\section{Stability and Newton step of the constant-potential SCF iteration}

\subsection{Premises and conventions}

A self-consistent-field (SCF) calculation at constant potential prescribes the chemical potential $\mu_t$ of the electrons and treats their number as an unknown. The elementary charge is $e>0$, electrons and electrolyte share a temperature $T>0$, and extensive quantities refer to one periodic cell. The derivation rests on four premises.

\begin{itemize}
\item[(P1)] The electrode is a slab with two equivalent planar faces, each of area $A$ per cell. It holds $N$ electrons more than the neutral slab, $N$ being a real number, and carries the charge $-eN$.
\item[(P2)] A semi-infinite electrolyte on each side carries the compensating charge. The electrostatic potential $\phi$ vanishes in its bulk, which fixes the zero of the electron energies. A change $\delta U$ of the electrode potential is then a change $\delta\mu=-e\,\delta U$ of the chemical potential.
\item[(P3)] The bands are rigid. The slab is an equipotential at $\phi_s$, with $\phi_s=0$ when it is neutral, and charging shifts every one-electron level by the same energy $u=-e\phi_s$. The density of states $g(E)$ of the neutral slab, spin included, is bounded and not identically zero. The levels are occupied according to the Fermi function $f(E)=1/[1+\exp(E/k_BT)]$.
\item[(P4)] Each face is covered by an ion-free layer of thickness $d$ and relative permittivity $\epsilon_H$. Beyond it lies a salt of monovalent point ions, each species with bulk number density $n_0$, in a solvent of relative permittivity $\epsilon_s$. The ions obey the Poisson--Boltzmann equation and are in equilibrium with the charge of the slab at every iteration.
\end{itemize}

Under (P3) the potential depends on the electron density through the single number $N$, so the SCF problem is one-dimensional.

\subsection{Electrostatic capacitance}

Let $x\ge0$ be the distance from the outer edge of the ion-free layer, and let $y(x)=-e\phi(x)/k_BT$. The densities of cations and anions are $n_0\exp(y)$ and $n_0\exp(-y)$, so the ionic charge density is $2en_0\sinh y$. Poisson's equation becomes
\begin{equation}
y''=\frac{\sinh y}{\lambda_D^2},
\qquad
\lambda_D=\sqrt{\frac{\epsilon_s\epsilon_0k_BT}{2n_0e^2}},
\label{eq:pb}
\end{equation}
where $\lambda_D$ is the Debye length. Multiplying by $y'$ and integrating inward from the bulk, where $y=y'=0$, gives $y'^2/2=(\cosh y-1)/\lambda_D^2$. Since $\cosh y-1=2\sinh^2(y/2)$, the branch that decays with $x$ is
\begin{equation}
y'=-\frac{2}{\lambda_D}\sinh\frac{y}{2}.
\label{eq:first}
\end{equation}
Each face carries the charge $-\frac{1}{2}eN/A$ per unit area, and Gauss's law fixes the slope at the boundary as $y'(0)=-e^2N/(2\epsilon_s\epsilon_0Ak_BT)$. Inserting this in Eq.~\eqref{eq:first} gives
\begin{equation}
\sinh\frac{y(0)}{2}=\frac{N}{N_D},
\qquad
N_D=\frac{4A\epsilon_s\epsilon_0k_BT}{e^2\lambda_D}=8An_0\lambda_D .
\label{eq:nd}
\end{equation}
In the ion-free layer the field is uniform and equal to $-eN/(2\epsilon_H\epsilon_0A)$ along $x$. Crossing this layer toward the slab adds $e^2Nd/(2\epsilon_H\epsilon_0A)$ to the potential energy $k_BT\,y(0)$ of an electron. The level shift is therefore
\begin{equation}
u(N)=\frac{e^2N}{C_H}+2k_BT\operatorname{arsinh}\frac{N}{N_D},
\qquad
C_H=\frac{2\epsilon_H\epsilon_0A}{d}.
\label{eq:u}
\end{equation}

The electrostatic capacitance $C_{el}$ is the derivative of the charge $-eN$ with respect to the potential $\phi_s=-u/e$, that is, $C_{el}=e^2/u'(N)$. Differentiating Eq.~\eqref{eq:u} and using the first form of $N_D$ in Eq.~\eqref{eq:nd} gives
\begin{equation}
\frac{1}{C_{el}}=\frac{1}{C_H}+\frac{1}{C_D\sqrt{1+N^2/N_D^2}},
\qquad
C_D=\frac{2\epsilon_s\epsilon_0A}{\lambda_D}.
\label{eq:cel}
\end{equation}
Thus $C_{el}$ is positive, takes its smallest value at $N=0$, and stays below $C_H$.

\subsection{Filling to a fixed chemical potential}

A level of energy $E$ in the neutral slab lies at $E+u$ in the charged slab and has the occupation $f(E+u-\mu)$. The occupations thus depend on $\mu$ and $u$ through the difference $\zeta=\mu-u$. If $\mu_0$ is the chemical potential of the neutral slab, the excess number of electrons is
\begin{equation}
\nu(\zeta)=\int g(E)\,\bigl[f(E-\zeta)-f(E-\mu_0)\bigr]\,dE .
\label{eq:nu}
\end{equation}
Its derivative is the thermally averaged density of states $D$, which defines the quantum capacitance $C_q$:
\begin{equation}
D=\nu'(\zeta)=\int g(E)\,\bigl[-f'(E-\zeta)\bigr]\,dE,
\qquad
C_q=e^2D .
\label{eq:cq}
\end{equation}
Because $-f'>0$ and $g\ge0$, both $D$ and $C_q$ are positive.

One SCF cycle takes an input number $N_{\mathrm{in}}$, builds the potential $u(N_{\mathrm{in}})$, and fills the shifted levels to $\mu_t$. Its output is
\begin{equation}
N_{\mathrm{out}}=\nu\bigl(\mu_t-u(N_{\mathrm{in}})\bigr).
\label{eq:map}
\end{equation}
The chain rule gives $dN_{\mathrm{out}}/dN_{\mathrm{in}}=-Du'$. With $D=C_q/e^2$ and $u'=e^2/C_{el}$, a small error of the input is mapped as
\begin{equation}
dN_{\mathrm{out}}=-r\,dN_{\mathrm{in}},
\qquad
r=\frac{C_q}{C_{el}}>0 .
\label{eq:gain}
\end{equation}
Here $C_{el}$ is evaluated at $N_{\mathrm{in}}$ and $C_q$ at $\zeta=\mu_t-u(N_{\mathrm{in}})$. The sign follows from the two stages of the cycle: surplus electrons raise the levels by $e^2dN_{\mathrm{in}}/C_{el}$, and the raised levels lose $D$ electrons per unit energy.

Self-consistency means that the residual
\begin{equation}
R(N)=\nu\bigl(\mu_t-u(N)\bigr)-N
\label{eq:res}
\end{equation}
vanishes. Its slope is $R'=-(1+r)<-1$ for every $N$. Hence $R$ falls monotonically from $+\infty$ to $-\infty$ and has a single root $N_*$. A star marks values taken at this solution.

\subsection{Stability of linear mixing}

Linear mixing with a parameter $\alpha>0$ forms the next input from the fraction $1-\alpha$ of the old input and the fraction $\alpha$ of the output:
\begin{equation}
N_{k+1}=N_k+\alpha R(N_k).
\label{eq:mix}
\end{equation}
Let $\delta_k=N_k-N_*$ be the error. Since $R(N_*)=0$, the mean value theorem gives $R(N_k)=-[1+r(\xi_k)]\,\delta_k$ for some $\xi_k$ between $N_k$ and $N_*$. Subtracting $N_*$ from Eq.~\eqref{eq:mix} leaves
\begin{equation}
\delta_{k+1}=\bigl\{1-\alpha\,[1+r(\xi_k)]\bigr\}\,\delta_k .
\label{eq:err}
\end{equation}
As $\delta_k\to0$, the factor in braces tends to
\begin{equation}
\rho=1-\alpha(1+r_*).
\label{eq:rho}
\end{equation}
The solution attracts nearby iterates if $|\rho|<1$ and repels them if $|\rho|>1$. The inequality $\rho<1$ holds for every positive $\alpha$, and $\rho>-1$ sets an upper limit on $\alpha$. Linear mixing is therefore locally convergent for
\begin{equation}
0<\alpha<\alpha_c=\frac{2}{1+C_q/C_{el}},
\label{eq:bound}
\end{equation}
with both capacitances taken at the solution. For $\alpha>\alpha_c$ a small error alternates in sign and grows. At $\alpha=\alpha_c/2$ the factor $\rho$ vanishes and the error is removed to first order. The unmixed iteration, $\alpha=1$, is stable for $C_q<C_{el}$ and unstable for $C_q>C_{el}$.

Equation~\eqref{eq:err} also gives a global statement. Suppose that $r\le r_{\max}$ for all $N$ and that $\alpha<2/(1+r_{\max})$. Every factor in braces then lies between $1-\alpha(1+r_{\max})$ and $1-\alpha$, and both of these numbers have modulus below one. The iteration consequently converges from any starting value.

To find the dependence on the size of the cell, write $D=ALg_v$ for a slab of thickness $L$ with an averaged density of states $g_v$ per unit volume. At $\mu_t=\mu_0$ the solution is $N_*=0$, and Eq.~\eqref{eq:cel} gives
\begin{equation}
r_*=\frac{e^2g_vL}{2\epsilon_0}
\left(\frac{d}{\epsilon_H}+\frac{\lambda_D}{\epsilon_s}\right).
\label{eq:scale}
\end{equation}
The area cancels. At fixed $g_v$, the limit $\alpha_c$ falls as $1/L$ for $L\to\infty$. Since $\lambda_D\propto n_0^{-1/2}$, it falls as $n_0^{1/2}$ for $n_0\to0$.

\subsection{The Newton step}

The same solution can be reached through a sequence of calculations at fixed $N$. In each of them the chemical potential is adjusted until the levels hold the prescribed number, so the output number does not depend on the input and the feedback of Eq.~\eqref{eq:gain} is absent. Because $\nu$ increases strictly, it has an inverse $\zeta(N)$ on its range, with $\zeta'(N)=1/D$. The calculation at fixed $N$ returns the chemical potential
\begin{equation}
\mu(N)=\zeta(N)+u(N).
\label{eq:mu}
\end{equation}
The condition $\mu(N)=\mu_t$ is equivalent to $N=\nu(\mu_t-u(N))$, so its root is again $N_*$. Differentiating Eq.~\eqref{eq:mu} gives
\begin{equation}
\mu'(N)=\frac{e^2}{C},
\qquad
\frac{1}{C}=\frac{1}{C_q}+\frac{1}{C_{el}},
\label{eq:series}
\end{equation}
where $C_q$ is now evaluated at $\zeta(N)$. The capacitances combine in series because one and the same added charge raises both the filling of the bands and the bands themselves.

Newton's method replaces $\mu(N)$ by its tangent at $N_k$ and solves $\mu(N_k)+\mu'(N_k)\,\Delta N=\mu_t$. The step is
\begin{equation}
\Delta N=N_{k+1}-N_k=\frac{C(N_k)}{e^2}\,\bigl[\mu_t-\mu(N_k)\bigr].
\label{eq:newton}
\end{equation}
Electrons are added when the chemical potential lies below the target. To obtain the error, expand about $N_k$ with the Lagrange form of the remainder,
\begin{equation}
\mu_t=\mu(N_*)=\mu(N_k)-\mu'(N_k)\,\delta_k+\frac{\mu''(\xi_k)}{2}\,\delta_k^{2},
\end{equation}
where $\xi_k$ is again a point between $N_k$ and $N_*$. On substitution in Eq.~\eqref{eq:newton} the term linear in $\delta_k$ cancels, and
\begin{equation}
\delta_{k+1}=\frac{1}{2}\,\frac{\mu''(\xi_k)}{\mu'(N_k)}\,\delta_k^{2}.
\label{eq:quad}
\end{equation}
Near $N_*$ the slope $\mu'$ is positive and $\mu''$ is bounded, so the convergence is locally quadratic.

If a constant estimate $\tilde C$ replaces $C(N_k)$ in Eq.~\eqref{eq:newton}, the relation $\mu_t-\mu(N_k)=-e^2\delta_k/C_*+O(\delta_k^2)$ gives
\begin{equation}
\delta_{k+1}=\Bigl(1-\frac{\tilde C}{C_*}\Bigr)\delta_k+O(\delta_k^2).
\label{eq:chord}
\end{equation}
This iteration converges locally for $|1-\tilde C/C_*|<1$.

Linear mixing is an iteration of this kind. By Eq.~\eqref{eq:mu}, the argument of $\nu$ in Eq.~\eqref{eq:res} equals $\zeta(N)+\mu_t-\mu(N)$. Expanding about $\zeta(N)$, where $\nu=N$, yields
\begin{equation}
R(N)=\frac{C_q}{e^2}\,\bigl[\mu_t-\mu(N)\bigr]+O\bigl([\mu_t-\mu(N)]^2\bigr).
\label{eq:link}
\end{equation}
To first order, Eq.~\eqref{eq:mix} is thus a step with $\tilde C=\alpha C_q$. Since $C/C_q=1/(1+r)$, the condition $|1-\tilde C/C_*|<1$ reproduces Eq.~\eqref{eq:bound}, and the choice $\alpha=\alpha_c/2$ reproduces the Newton step to first order.

\subsection{Curvature of the grand potential}

At $T>0$ the energy whose derivative with respect to $N$ is the chemical potential is the free energy $F$, which includes the entropy of the electrons and of the ions. Adding $dN$ electrons reversibly changes the free energy of the unshifted bands by $\zeta\,dN$ and requires the work $u\,dN$ to charge the interface. With the neutral slab as reference,
\begin{equation}
F(N)=\int_0^N\bigl[\zeta(N')+u(N')\bigr]\,dN',
\qquad
F'=\mu(N),
\qquad
F''=\frac{e^2}{C}.
\label{eq:free}
\end{equation}
At a prescribed chemical potential consider the function $\Phi(N)=F(N)-\mu_tN$. Its derivative $\mu(N)-\mu_t$ vanishes at $N_*$, and its second derivative $e^2/C$ is positive. The self-consistent solution is therefore the minimum of $\Phi$, and Eq.~\eqref{eq:newton} is the Newton step $-\Phi'/\Phi''$ toward that minimum. This holds for any value of $r$, so the divergence for $\alpha>\alpha_c$ is a property of the iteration and implies no thermodynamic instability.

The grand potential is the value at the minimum, regarded as a function of the prescribed chemical potential:
\begin{equation}
\Omega(\mu)=\min_N\bigl[F(N)-\mu N\bigr]=F\bigl(N(\mu)\bigr)-\mu N(\mu),
\label{eq:omega}
\end{equation}
where $N(\mu)$ is the inverse of Eq.~\eqref{eq:mu}. Its derivative is $(F'-\mu)\,dN/d\mu-N$, and the bracket vanishes at the minimum. A second differentiation, with $dN/d\mu=C/e^2$ from Eq.~\eqref{eq:series}, gives
\begin{equation}
\frac{d\Omega}{d\mu}=-N,
\qquad
\frac{d^{2}\Omega}{d\mu^{2}}=-\frac{C}{e^2}.
\label{eq:curv}
\end{equation}
Thus $\Phi$ is convex in $N$, whereas $\Omega$ is concave in $\mu$. By (P2), the curvature of $\Omega$ with respect to the electrode potential $U$ is $-C$. Counting all electrons in place of the excess adds to $\Omega$ a term linear in $\mu$ and leaves the curvature unchanged.

Equation~\eqref{eq:curv} supplies an estimate of $\Omega(\mu_t)$ from a calculation that has missed the target. A calculation at $N_k$ gives $\mu_k=\mu(N_k)$ and $\Omega(\mu_k)=F(N_k)-\mu_kN_k$. In the Taylor expansion about $\mu_k$, the linear term $-N_k(\mu_t-\mu_k)$ combines with $\Omega(\mu_k)$ to form $\Phi(N_k)$, so that
\begin{equation}
\Omega(\mu_t)=\Phi(N_k)-\frac{C(N_k)}{2e^2}\,(\mu_t-\mu_k)^2+O\bigl((\mu_t-\mu_k)^3\bigr).
\label{eq:corr}
\end{equation}

\subsection{Bounds for a spatially resolved density}

Premise (P3) can be replaced by a linear-response premise. Divide the slab into finitely many regions, and collect the changes of their electron numbers in a vector $\mathbf n$ and the changes of the electron potential energy in a vector $\mathbf v$. Assume that the electrostatics, electrolyte included, gives $\mathbf v=K\mathbf n_{\mathrm{in}}$, and that filling at fixed $\mu$ gives $\mathbf n_{\mathrm{out}}=-P\mathbf v$. The matrices $K$ and $P$ are taken to be symmetric and positive definite, and exchange and correlation are left out of $K$.

Let $\mathbf 1$ be the vector whose entries are all one. Raising $\mu$ by $\delta\mu$ at fixed potential is equivalent to $\mathbf v=-\mathbf 1\,\delta\mu$ and adds electrons with the profile $P\mathbf 1\,\delta\mu$. A uniform level shift $\delta u$ is produced by the profile $K^{-1}\mathbf 1\,\delta u$. Summing each profile over the regions identifies the two capacitances:
\begin{equation}
C_q=e^2\,\mathbf 1^{T}P\mathbf 1,
\qquad
C_{el}=e^2\,\mathbf 1^{T}K^{-1}\mathbf 1 .
\label{eq:caps}
\end{equation}

Linear mixing multiplies the error vector by $I-\alpha(I+PK)$, where $I$ is the unit matrix. The product $PK$ is similar to the symmetric positive definite matrix $K^{1/2}PK^{1/2}$, so its eigenvalues are real and positive. All error components decay if and only if $\alpha<2/(1+\Lambda)$, where $\Lambda$ is the largest eigenvalue. The Rayleigh--Ritz principle, applied with the trial vector $K^{-1/2}\mathbf v$, gives
\begin{equation}
\Lambda=\max_{\mathbf v\ne0}\frac{\mathbf v^{T}P\mathbf v}{\mathbf v^{T}K^{-1}\mathbf v}
\ge\frac{\mathbf 1^{T}P\mathbf 1}{\mathbf 1^{T}K^{-1}\mathbf 1}=\frac{C_q}{C_{el}} .
\label{eq:ritz}
\end{equation}
Equation~\eqref{eq:bound} therefore remains a necessary condition for the decay of all components. It is also sufficient when $\Lambda=C_q/C_{el}$.

The self-consistent response to $\delta\mu$ obeys $\mathbf n=P(\mathbf 1\,\delta\mu-K\mathbf n)$. Solving for $\mathbf n$ and summing gives the total capacitance $C=e^2\,\mathbf 1^{T}(P^{-1}+K)^{-1}\mathbf 1$. For a symmetric positive definite matrix $M$, the method of Lagrange multipliers shows that the minimum of $\mathbf n^{T}M\mathbf n$ subject to $\mathbf 1^{T}\mathbf n=1$ is $1/(\mathbf 1^{T}M^{-1}\mathbf 1)$, attained at $\mathbf n\propto M^{-1}\mathbf 1$. Apply this to $P^{-1}+K$, to $P^{-1}$ and to $K$. The minimum of a sum is at least the sum of the minima, so
\begin{equation}
\frac{1}{C}\ge\frac{1}{C_q}+\frac{1}{C_{el}},
\label{eq:ineq}
\end{equation}
with equality when the profiles $P\mathbf 1$ and $K^{-1}\mathbf 1$ are proportional. Equations~\eqref{eq:newton} and \eqref{eq:curv} follow from $F'=\mu$ and $\mu'=e^2/C$, and they hold unchanged with this total capacitance.

\subsection{Numerical illustration: a model of Cu(100) in a salt solution}

Consider a rigid-band model, obeying (P1)--(P4), of a Cu(100) slab in a solution of a monovalent salt of concentration 0.1~mol/L at $T=300$~K. We assume $\mu_0=-W$, where $W=4.73$~eV is the compiled work function of Cu(100) (listed by Patra, 2017). The other assumed parameters are the face area $A=1$~nm$^{2}$, the thickness $L=1.2$~nm, an energy-independent density of states $g_v=25$~eV$^{-1}$\,nm$^{-3}$, the solvent permittivity $\epsilon_s=80$, and an ion-free layer with $d=0.3$~nm and $\epsilon_H=8$. All results below are those of this model. The target is $\mu_t=-4.2$~eV, which lies 0.53~eV above $\mu_0$.

For constant $g=ALg_v$, Eq.~\eqref{eq:cq} gives $D=g$, because $-f'$ integrates to one. Then $\nu=g(\zeta-\mu_0)$, and Eqs.~\eqref{eq:mu} and \eqref{eq:free} become
\begin{equation}
\mu(N)=\mu_0+\frac{N}{g}+\frac{e^2N}{C_H}+2k_BT\operatorname{arsinh}\frac{N}{N_D},
\label{eq:mumodel}
\end{equation}
\begin{equation}
F(N)=\mu_0N+\frac{1}{2}\Bigl(\frac{1}{g}+\frac{e^{2}}{C_H}\Bigr)N^{2}
+2k_BT\Bigl[N\operatorname{arsinh}\frac{N}{N_D}-\sqrt{N^2+N_D^2}+N_D\Bigr].
\label{eq:fmodel}
\end{equation}
The Debye length is $\lambda_D=0.974$~nm, and $N_D=0.469$. Divided by $e^2$, a capacitance counts electrons per cell and per unit of energy. In this form $C_q/e^2=30$~eV$^{-1}$, $C_H/e^2=2.95$~eV$^{-1}$ and $C_D/e^2=9.08$~eV$^{-1}$.

Solving $\mu(N)=\mu_t$ gives $N_*=1.1918$. At this charge $C_{el}/e^2=2.63$~eV$^{-1}$ and $C_*/e^2=2.42$~eV$^{-1}$. One unmixed cycle multiplies a small charge error by $-r_*$, with $r_*=11.4$, and is unstable. The stability limit is $\alpha_c=0.161$, and the first-order error vanishes at $\alpha=0.0807$.

Since $C_q$ is constant, Eq.~\eqref{eq:cel} confines $r$ between $C_q/C_H=10.2$ and its value at $N=0$, $r_{\max}=13.5$. The choice $\alpha=0.1$ lies below $2/(1+r_{\max})=0.138$ and converges from any start, with $\rho=-0.239$. The choice $\alpha=0.2$ has $\rho=-1.48$. It also exceeds $2/(1+C_q/C_H)=0.179$, so every factor in Eq.~\eqref{eq:err} lies below $-1$ and the iteration diverges from any start other than $N_*$. Table~\ref{tab:iter} lists both sequences together with the Newton iterates.

The target $\mu_t$ is raised from $\mu_0$ in the figure, which shows the limit $\alpha_c$ of Eq.~\eqref{eq:bound} for salt concentrations of 0.1, 0.01 and 0.001~mol/L with all other parameters fixed. The limit is lowest for the neutral slab, where $C_{el}$ is smallest, and there the choice $\alpha=0.1$ is unstable in both of the more dilute solutions. As the slab charges, the ion-free layer comes to dominate $1/C_{el}$, and all three curves rise toward $2/(1+C_q/C_H)=0.179$.

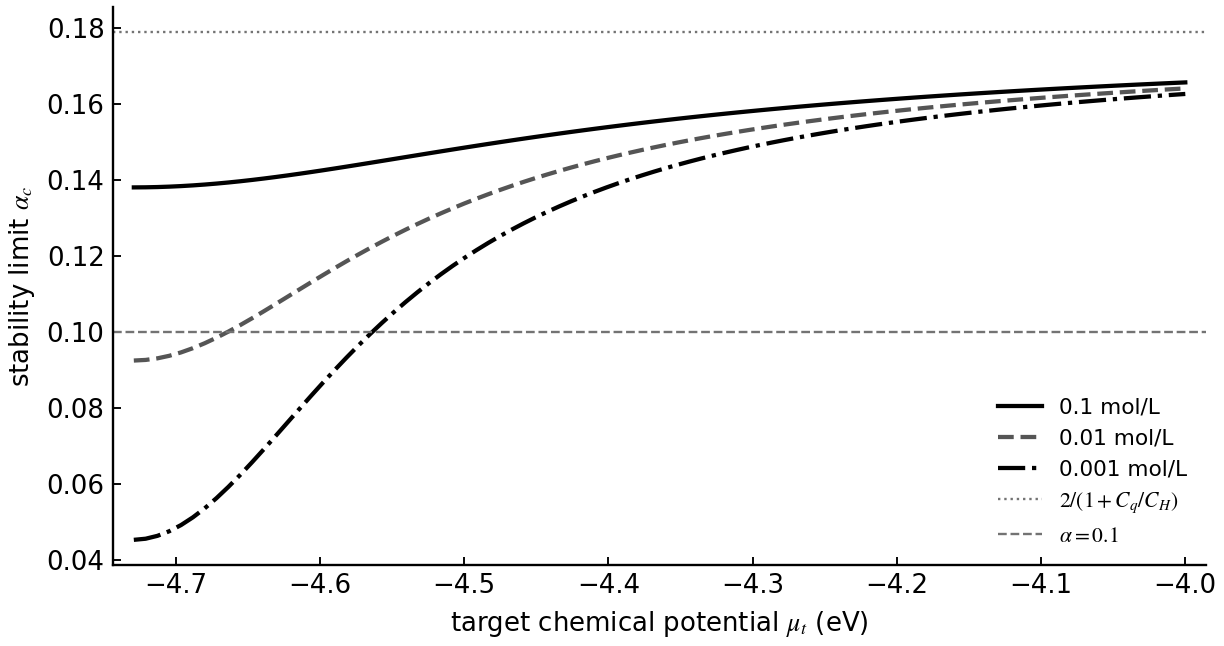

\begin{table}[h]
\centering
\caption{Excess electron number $N_k$ of the model after $k$ steps from the neutral slab, for linear mixing, Eq.~\eqref{eq:mix}, and for the Newton step, Eq.~\eqref{eq:newton}.}
\label{tab:iter}
\begin{tabular}{crrr}
\hline
$k$ & $\alpha=0.1$ & $\alpha=0.2$ & Newton \\
\hline
1 & $1.5900$ & $3.1800$ & $1.0978$ \\
2 & $1.1026$ & $-1.5598$ & $1.1914$ \\
3 & $1.2135$ & $5.7019$ & $1.1918$ \\
4 & $1.1866$ & $-4.8561$ & $1.1918$ \\
\hline
\end{tabular}
\end{table}

Equation~\eqref{eq:mumodel} gives $\mu''=-2k_BTN/(N^2+N_D^2)^{3/2}$, which is negative for $N>0$. By Eq.~\eqref{eq:quad} the Newton iterates therefore approach $N_*$ from below. The mismatch $\mu_t-\mu_k$ is 39.0~meV after the first step and 0.14~meV after the second.

From Eq.~\eqref{eq:fmodel}, the grand potential at the target is $\Omega=-0.3066$~eV per cell, and its curvature is $-C_*/e^2=-2.42$~eV$^{-1}$. After the first Newton step, $\Phi(N_1)$ lies 1.83~meV above $\Omega$. The quadratic term of Eq.~\eqref{eq:corr} reduces this error to 0.0044~meV.